\section*{Comments on the spin-valley coupled massive Dirac Hamiltonian}

\paragraph{On the statement.} Take a monolayer $MX_2$: a triangular lattice of metal sites $M$ with constant $a$, each in a trigonal prism of $X$ atoms. Its band edges are assumed to lie at $\tau\mathbf K$, with $\mathbf K=(4\pi/3a,0)$ and valley index $\tau=\pm1$. Measured from $\tau\mathbf K$, the wave vector is $\mathbf k$. The claim is
\begin{equation}
H=at(\tau k_x\sigma_x+k_y\sigma_y)+\frac{\Delta}{2}\sigma_z-\lambda\tau s\,\frac{\sigma_z-1}{2}.
\label{eq:H}
\end{equation}
Here $s=\pm1$ is the eigenvalue of the Pauli matrix $s_z$, so the spin is $s\hbar/2$. The matrices $\sigma_i$ act on the ordered pair
\begin{equation}
|c\rangle=|d_{z^2}\rangle,\qquad |v_\tau\rangle=\frac{|d_{x^2-y^2}\rangle+i\tau|d_{xy}\rangle}{\sqrt2}.
\label{eq:basis}
\end{equation}
That $c$ is the conduction state and $v_\tau$ the valence state is a premise about energies. Symmetry labels the states but does not order them. The energy zero is midway between the two edges without spin-orbit coupling.

\section*{First derivation: selection rules at $\mathbf K$}

\paragraph{On ``the $C_3$ eigenvalue''.} Let $\mathcal R$ rotate by $2\pi/3$ about a metal site, $(\mathcal Rf)(\mathbf r)=f(R^{-1}\mathbf r)$, and let $\omega=e^{2\pi i/3}$. Since $R\mathbf K$ differs from $\mathbf K$ by a reciprocal lattice vector, $\mathcal R$ maps a nondegenerate Bloch state at $\mathbf K$ to a multiple of itself. The orbital $v_\tau$ varies as $e^{2i\tau\varphi}$, so
\begin{equation}
\mathcal R|c\rangle=|c\rangle,\qquad \mathcal R|v_\tau\rangle=e^{-4\pi i\tau/3}|v_\tau\rangle=\omega^{\tau}|v_\tau\rangle .
\label{eq:C3}
\end{equation}
A rotation about another threefold axis differs from $\mathcal R$ by a lattice translation. At $\mathbf K$ this multiplies all eigenvalues by one common phase. The ratio of the two eigenvalues, which is what the next step uses, does not change.

\paragraph{On ``hence the coupling is linear''.} Let $k_\pm=k_x\pm ik_y$ and $p_\pm=p_x\pm ip_y$. With $m_e$ the electron mass, the first-order $\mathbf k\cdot\mathbf p$ term is
\begin{equation}
\frac{\hbar}{m_e}\,\mathbf k\cdot\mathbf p=\frac{\hbar}{2m_e}\,(k_-p_++k_+p_-),\qquad \mathcal Rp_\pm\mathcal R^{-1}=\omega^{\mp1}p_\pm .
\end{equation}
Inserting $\mathcal R^{-1}\mathcal R$ on both sides of the operator gives, at $\tau=+1$,
\begin{equation}
\langle c|p_+|v\rangle=\omega^{-1}\omega\,\langle c|p_+|v\rangle,\qquad
\langle c|p_-|v\rangle=\omega^{2}\langle c|p_-|v\rangle .
\end{equation}
The first element is allowed and the second vanishes. The diagonal elements of $p_\pm$ acquire the factor $\omega^{\mp1}\neq1$ and vanish too, so no band has a linear term of its own. What remains is $H_{cv}=\gamma k_-$. The phase of $|v\rangle$ can be chosen to make $\gamma$ real and nonnegative. For $\gamma\ne0$, writing $\gamma=at$ defines the energy $t$.

\paragraph{On the apparent conflict with atomic selection rules.} Between two $d$ orbitals on one site, $\langle c|\mathbf p|v\rangle$ vanishes by parity. The crystal state at $\mathbf K$ conserves angular momentum modulo 3, and $p_+$ raises $m=2$ to $m=3\equiv0$. If the states contain only metal $d$ orbitals, a nonzero element therefore comes from pairs of different sites.

\paragraph{On the factor $\tau$.} Without spin, time reversal conjugates the states and reverses the wave vector. With $|v_-\rangle=|v_+\rangle^*$ and likewise for $c$, one has $H_-(\mathbf k)=H_+(-\mathbf k)^*$, hence
\begin{equation}
H_{cv}=at(\tau k_x-ik_y).
\label{eq:cv}
\end{equation}
This is the upper right element of $at(\tau k_x\sigma_x+k_y\sigma_y)$.

\paragraph{On the spin term.} The horizontal mirror acts on spin as $-is_z$, and both orbitals are even under it. Opposite spins therefore have different mirror eigenvalues and do not mix. For equal spins, \eqref{eq:C3} forbids mixing of $c$ and $v_\tau$ at $\mathbf k=0$. The spin-orbit term is thus diagonal. Its spin-independent part is absorbed in $\Delta$ and the energy zero. Its spin-dependent part is odd in $s$, and time reversal, which flips both $\tau$ and $s$, makes its coefficient odd in $\tau$:
\begin{equation}
H_{\rm so}=\tau s\begin{pmatrix}\lambda_c&0\\0&\lambda\end{pmatrix}.
\end{equation}
Symmetry permits $\lambda_c$. Equation \eqref{eq:H} needs the further premise $\lambda_c=0$, which holds at first order in the atomic coupling for a pure $m=0$ orbital. With $(1-\sigma_z)/2$ as projector on $v_\tau$, this completes \eqref{eq:H}.

\section*{Second derivation: hopping on the lattice}

\paragraph{On what symmetry leaves of the hopping.} Keep three real, orthonormal orbitals per metal site, in the order $d_{z^2},d_{x^2-y^2},d_{xy}$, with on-site energies $\epsilon_0,\epsilon_2,\epsilon_2$ and nearest-neighbour hopping. Let $T_{mn}(\boldsymbol\delta)$ be the Hamiltonian element between orbital $m$ at the origin and orbital $n$ at $\boldsymbol\delta$. Without spin-orbit coupling $T$ is real, so hermiticity gives $T(-\boldsymbol\delta)=T(\boldsymbol\delta)^{\mathsf T}$. Choose the $x$ axis along the lattice vector $\boldsymbol\delta_0=(a,0)$, with $x\to-x$ a mirror of the crystal. It reverses $\boldsymbol\delta_0$ and the sign of $d_{xy}$, and therefore
\begin{equation}
T(\boldsymbol\delta_0)=\begin{pmatrix}b_0&b_2&b_1\\ b_2&b_3&-b_5\\ -b_1&b_5&b_4\end{pmatrix}.
\label{eq:T}
\end{equation}
The other neighbours are $\pm\boldsymbol\delta_j$ with $\boldsymbol\delta_j=R^j\boldsymbol\delta_0$, $j=0,1,2$. Their matrices follow by rotating the orbitals.

\paragraph{On the energies at $\mathbf K$.} All three phases $e^{i\mathbf K\cdot\boldsymbol\delta_j}$ equal $\omega^{-1}$. Summing the six hopping matrices makes the Bloch matrix diagonal in $d_{z^2}$ and $d_{\pm2}=(d_{x^2-y^2}\pm id_{xy})/\sqrt2$, with
\begin{equation}
E_0=\epsilon_0-3b_0,\qquad E_{\pm2}=\epsilon_2-\frac32(b_3+b_4)\mp3\sqrt3\,b_5 .
\end{equation}
The antisymmetric hopping $b_5$ separates $d_{+2}$ from $d_{-2}$. At $-\mathbf K$ the two exchange roles. The premise on the band order now reads $E_{+2}<E_0$, and $\Delta=E_0-E_{+2}$.

\paragraph{On the linear term.} The hopping from $v_\tau$ at $\boldsymbol\delta_0$ to $c$ at the origin is $A_\tau=(b_2+i\tau b_1)/\sqrt2$. For $-\boldsymbol\delta_0$ it is $A_\tau^*$. Rotation multiplies both by $\omega^{-\tau j}$. To first order in $\mathbf k$,
\begin{equation}
H_{cv}=i\left(\omega^{-\tau}A_\tau-\omega^{\tau}A_\tau^*\right)\sum_{j=0}^{2}\omega^{-\tau j}\,\mathbf k\cdot\boldsymbol\delta_j .
\end{equation}
The sum is $\frac{3a}{2}(k_x-i\tau k_y)$, and the bracket with its factor $i$ is $\tau(b_1+\sqrt3\,b_2)/\sqrt2$. Therefore
\begin{equation}
H_{cv}=at(\tau k_x-ik_y),\qquad t=\frac{3}{2\sqrt2}\left(b_1+\sqrt3\,b_2\right).
\label{eq:t}
\end{equation}
If this $t$ is negative, reversing the sign of $d_{z^2}$ in both valleys makes it positive. The diagonal elements have no linear term because $\sum_j\boldsymbol\delta_j=0$.

\paragraph{On the third orbital.} At $\tau\mathbf K$ the orbital $d_{-2\tau}$ is decoupled, and its coupling to $c$ and $v_\tau$ starts at first order in $\mathbf k$. If its energy differs from both, eliminating it changes the two-band block at order $k^2$.

\paragraph{On the origin of $\lambda$.} Add the on-site coupling $\xi\,\mathbf L\cdot\mathbf S/\hbar^2$. The operators $L_x$ and $L_y$ change $m$ by one and lead out of the set $m=0,\pm2$. Within the set, $\xi L_zS_z/\hbar^2$ remains. It gives zero on $c$ and
\begin{equation}
\xi\,(2\tau)\,\frac{s}{2}=\xi\tau s
\end{equation}
on $v_\tau$. Hence $\lambda=\xi$ and $\lambda_c=0$, and \eqref{eq:H} is recovered.

\section*{Reading the spectrum}

\paragraph{On gaps and masses.} Diagonalising \eqref{eq:H} for fixed $\tau$ and $s$ gives
\begin{equation}
E_\pm=\frac{\lambda\tau s}{2}\pm\sqrt{\frac{(\Delta-\tau s\lambda)^2}{4}+a^2t^2k^2}.
\label{eq:E}
\end{equation}
At $k=0$ the conduction edges coincide at $\Delta/2$, while the valence edges $-\Delta/2+\lambda\tau s$ are split by $2\lambda$. For $\lambda>0$ the upper valence edge has $s=\tau$. For $\Delta>|\lambda|$ the gap between bands of equal spin and the curvature mass, equal in magnitude for both bands, are
\begin{equation}
E_g=\Delta-\tau s\lambda,\qquad m^*=\frac{\hbar^2(\Delta-\tau s\lambda)}{2a^2t^2}.
\label{eq:m}
\end{equation}
The conduction masses thus depend on spin even though the conduction edges do not.

\paragraph{On what the mass formula leaves out.} A diagonal term $\alpha k^2$ added to one band changes its second derivative at $k=0$ by $2\alpha$, the same order in $k$ as the curvature from \eqref{eq:E}. Equation \eqref{eq:m} is therefore the mass of the linear Hamiltonian \eqref{eq:H}, with such terms set to zero.

\paragraph{On numbers.} Consider a model monolayer whose lattice constant is assumed equal to the compiled bulk value for 2H MoS$_2$, $a=$ 3.16 \AA{} (300 K; arXiv:1605.07067). Its other parameters are assumed: $t=$ 1.10 eV, $\Delta=$ 1.66 eV and $2\lambda=$ 0.15 eV. Then \eqref{eq:m} gives:

\begin{center}
\begin{tabular}{ccc}
$\tau s$ & $E_g$ (eV) & $m^*/m_e$\\
\hline
$+1$ & 1.585 & 0.500\\
$-1$ & 1.735 & 0.547
\end{tabular}
\end{center}

\noindent The smaller gap goes with the smaller mass, since the two are proportional.

How differently does the spin-orbit term act on the conduction and valence bands near $\tau\mathbf K$? The plot shows \eqref{eq:E} along $k_x$ at $k_y=0$, with $a=$ 3.16 \AA{}, $t=$ 1.10 eV, $\Delta=$ 1.66 eV and $2\lambda=$ 0.15 eV held fixed. The valence bands are clearly split at $k=0$, whereas the conduction bands meet there and separate only slightly away from it.

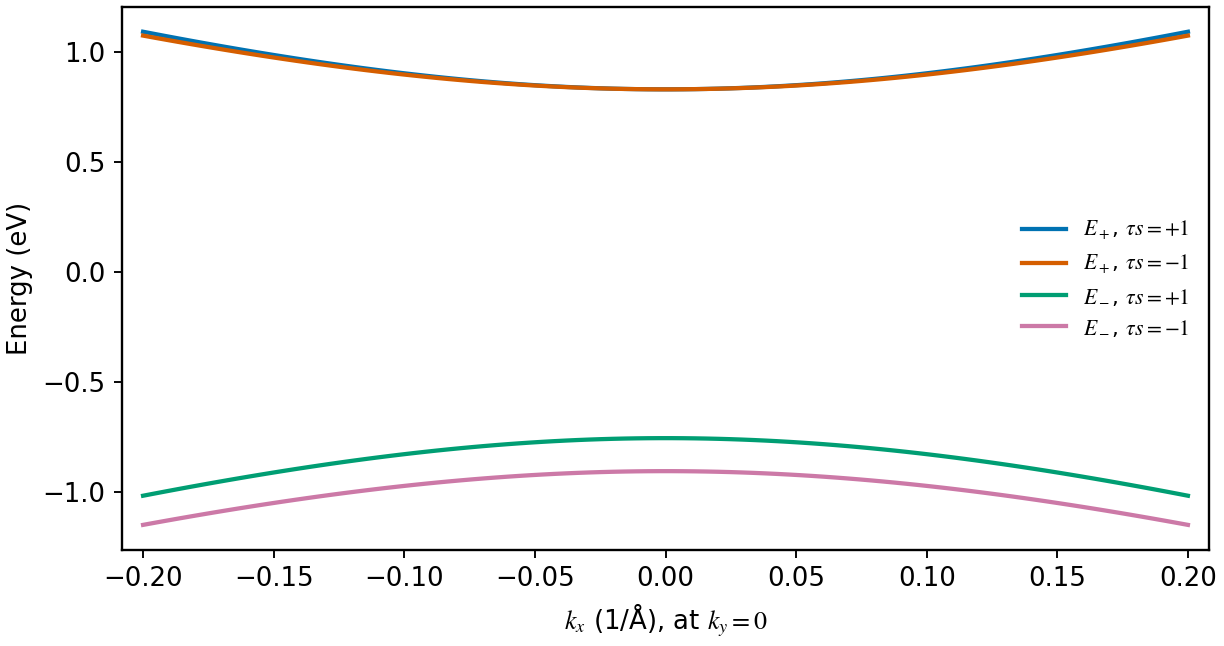

\section*{What each route assumes}

\paragraph{Common premises.} Both routes take band edges at $\tau\mathbf K$, the orbital characters \eqref{eq:basis} with $c$ above $v_\tau$, time-reversal symmetry, an expansion to first order in $\mathbf k$, and a spin-orbit term evaluated at $\mathbf k=0$.

\paragraph{The selection-rule route.} It assumes the threefold axis, the horizontal mirror and nondegenerate states at $\mathbf K$ before spin is added. It needs no range of hopping and no localised basis. It leaves $t$, $\Delta$ and $\lambda$ as free parameters, and it has to set $\lambda_c=0$ separately.

\paragraph{The lattice route.} It assumes three orthonormal orbitals per metal site, nearest-neighbour hopping, the vertical mirror, an on-site atomic spin-orbit coupling and a third orbital separated in energy. In return it expresses $t$ and $\Delta$ through hoppings and on-site energies, identifies $\lambda$ with $\xi$, and yields $\lambda_c=0$ within its orbital set.